# Axial current of a free massive electron: a wrong conservation law and its repair

An electron of kinetic energy 1 MeV is deflected elastically through 90° by a static scatterer. Its initial and final states are free plane waves with four-momenta $p=(E,\mathbf p)$ and $p'=(E,\mathbf p')$. We want the component of the axial transition current along the momentum transfer $\mathbf q=\mathbf p'-\mathbf p$.

## Conventions

- Units: $\hbar=c=1$. Metric: $(+,-,-,-)$. Slash: $\not p=\gamma^\mu p_\mu$.
- $\gamma^5=i\gamma^0\gamma^1\gamma^2\gamma^3$ and $\sigma^{\mu\nu}=\tfrac{i}{2}[\gamma^\mu,\gamma^\nu]$, so $\gamma^\mu\gamma^\nu=g^{\mu\nu}-i\sigma^{\mu\nu}$.
- The spinors obey $\not p\,u=m\,u$ and $\bar u'\not p'=m\,\bar u'$, with $u^\dagger u=2E$.
- $q=p'-p$, $P=p'+p$, $J_5^\mu=\bar u'\gamma^\mu\gamma^5u$ and $D=\bar u'\gamma^5u$.

In the Dirac representation, with a normalised two-component spinor $\chi$,

$$u=\sqrt{E+m}\begin{pmatrix}\chi\\[2pt] \dfrac{\boldsymbol\sigma\cdot\mathbf p}{E+m}\,\chi\end{pmatrix}.$$

The final spinor $u'$ has the same form with $\chi'$ and $\mathbf p'$.

## Wrong attempt

**This section is wrong. It treats the axial current of a massive particle as conserved.**

For the vector current, the two Dirac equations give

$$q_\mu\bar u'\gamma^\mu u=\bar u'(\not p'-\not p)u=(m-m)\,\bar u'u=0. \tag{W1}$$

The axial current differs by a factor $\gamma^5$ in front of $u$, so the same cancellation is used again:

$$q_\mu J_5^\mu=\bar u'(\not p'-\not p)\gamma^5u=(m-m)\,\bar u'\gamma^5u=0. \tag{W2}$$

The deflection is elastic, so $q^0=0$ and $q_\mu J_5^\mu=-\mathbf q\cdot\mathbf J_5$. Hence

$$\hat{\mathbf q}\cdot\mathbf J_5=0\quad\text{for every choice of spins.} \tag{W3}$$

**Wrong answer:** the axial transition current is purely transverse to the momentum transfer.

## The symptom

Keep the deflection angle fixed and let $|\mathbf p|\to0$. The direction $\hat{\mathbf q}$ stays fixed, while the lower components of both spinors vanish. Since $\gamma^0\gamma^i\gamma^5$ is the block-diagonal spin matrix with blocks $\sigma^i$,

$$\mathbf J_5\to2m\,\chi'^\dagger\boldsymbol\sigma\chi .$$

Choose $\chi'=\chi$ with spin up along $\hat{\mathbf q}$. The component along $\hat{\mathbf q}$ then tends to $2m$. Equation (W3) demands zero at every nonzero momentum, hence also in the limit. The two statements contradict each other.

## The faulty line

The fault is in (W2), where $\not p\,\gamma^5u$ was replaced by $m\gamma^5u$. The Dirac equation applies to $u$, so $\not p$ must first pass $\gamma^5$. The two anticommute:

$$\not p\,\gamma^5u=-\gamma^5\not p\,u=-m\,\gamma^5u .$$

The mass terms therefore add instead of cancelling.

## Mended derivation

### Divergence

With the correct sign,

$$q_\mu J_5^\mu=\bar u'\not p'\gamma^5u-\bar u'\not p\,\gamma^5u=mD+mD,$$

$$\boxed{(p'-p)_\mu\,\bar u'\gamma^\mu\gamma^5u=2m\,\bar u'\gamma^5u}$$

The same step works in position space for a free classical Dirac field. From $\gamma^\mu\partial_\mu\psi=-im\psi$ and $(\partial_\mu\bar\psi)\gamma^\mu=im\bar\psi$,

$$\partial_\mu(\bar\psi\gamma^\mu\gamma^5\psi)=(\partial_\mu\bar\psi)\gamma^\mu\gamma^5\psi-\bar\psi\gamma^5\gamma^\mu\partial_\mu\psi=2im\,\bar\psi\gamma^5\psi .$$

The right-hand side vanishes identically for $m=0$.

### Axial Gordon identity

Use each Dirac equation once, again with the sign from passing $\gamma^5$:

$$2m\,\bar u'\gamma^\mu\gamma^5u=\bar u'\not p'\gamma^\mu\gamma^5u+\bar u'\gamma^\mu\gamma^5\not p\,u=\bar u'\left(\not p'\gamma^\mu-\gamma^\mu\not p\right)\gamma^5u .$$

The products are $\not p'\gamma^\mu=p'^\mu+i\sigma^{\mu\nu}p'_\nu$ and $\gamma^\mu\not p=p^\mu-i\sigma^{\mu\nu}p_\nu$. Therefore

$$\boxed{\bar u'\gamma^\mu\gamma^5u=\frac1{2m}\,\bar u'\left[(p'-p)^\mu+i\sigma^{\mu\nu}(p'+p)_\nu\right]\gamma^5u}$$

Contract this with $2m\,q_\mu$. The left side is $4m^2D$ by the divergence identity, and the first term on the right is $q^2D$. The spin term must supply the rest:

$$\bar u'\,i\sigma^{\mu\nu}q_\mu P_\nu\gamma^5u=(4m^2-q^2)\,D .$$

### Component along the momentum transfer

Insert the explicit spinors into $D$. For equal energies the factors $E+m$ cancel:

$$D=\chi'^\dagger\boldsymbol\sigma\cdot\mathbf p\,\chi-\chi'^\dagger\boldsymbol\sigma\cdot\mathbf p'\,\chi=-\chi'^\dagger\boldsymbol\sigma\cdot\mathbf q\,\chi .$$

Since $-\mathbf q\cdot\mathbf J_5=2mD$,

$$\boxed{\hat{\mathbf q}\cdot\mathbf J_5=2m\,\chi'^\dagger\boldsymbol\sigma\cdot\hat{\mathbf q}\,\chi}$$

This holds for elastic deflection at any momentum and any nonzero angle, and it agrees with the limit that exposed the error.

## Size of the error

The electron has $m=$ 0.511 MeV, $E=$ 1.51 MeV and $|\mathbf p|=$ 1.42 MeV. The momentum transfer is $|\mathbf q|=2|\mathbf p|\sin(\theta/2)=$ 2.01 MeV, where $\theta$ is the deflection angle.

**One spin state.** Take $\chi'=\chi$ with spin up along $\hat{\mathbf q}$. Dividing by the normalisation $2E$ gives

$$\frac{\hat{\mathbf q}\cdot\mathbf J_5}{2E}=\frac mE .$$

**All spin states.** Sum over two initial and two final spins. The completeness relation $\sum u\bar u=\not p+m$ gives

$$\sum J_5^\mu J_5^{\nu*}=\mathrm{Tr}\left[(\not p'+m)\gamma^\mu(\not p-m)\gamma^\nu\right]=4\left[p'^\mu p^\nu+p'^\nu p^\mu-g^{\mu\nu}(p\cdot p'+m^2)\right].$$

At a right angle $\mathbf p\cdot\mathbf p'=0$ and $p\cdot p'=E^2$, so the three spatial components together give $12(E^2+m^2)$. The component along $\hat{\mathbf q}$ gives $4m^2\,\mathrm{Tr}\,(\boldsymbol\sigma\cdot\hat{\mathbf q})^2=8m^2$. Its share is

$$w=\frac{\sum|\hat{\mathbf q}\cdot\mathbf J_5|^2}{\sum|\mathbf J_5|^2}=\frac{2m^2}{3(E^2+m^2)} .$$

| Quantity | Wrong attempt | Correct |
|---|---|---|
| $\hat{\mathbf q}\cdot\mathbf J_5$, spin up along $\hat{\mathbf q}$ | 0 | 1.02 MeV |
| The same divided by $2E$ | 0 | 0.338 |
| $q_\mu J_5^\mu$, same spins | 0 | −2.06 MeV² |
| Share $w$ of the spin-summed spatial weight | 0 | 6.84 % |

The wrong attempt loses the entire longitudinal component, so its relative error in that component is 100 %.

What the wrong attempt loses is largest for a slow electron, where $m/E$ is close to 1 and $w$ close to 1/3, and both fall towards zero as the energy rises well above the mass. The curves show $m/E$ for $\chi'=\chi$ with spin up along $\hat{\mathbf q}$ and the spin-summed share $w$ against the kinetic energy, with the deflection angle held at 90°.

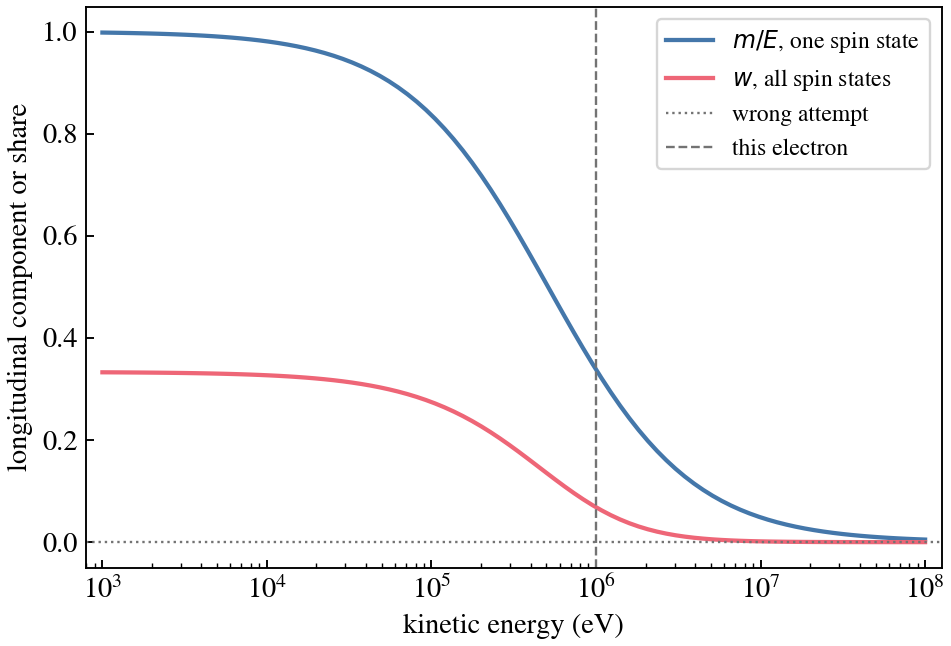

The Gordon identity shows how the nonzero divergence is assembled. As fractions of $q_\mu J_5^\mu$, the momentum-difference term contributes $q^2/4m^2=$ −3.87 and the spin term contributes $1-q^2/4m^2=$ 4.87. They have opposite signs because $q^2=-|\mathbf q|^2$ is negative, and their sum is 1.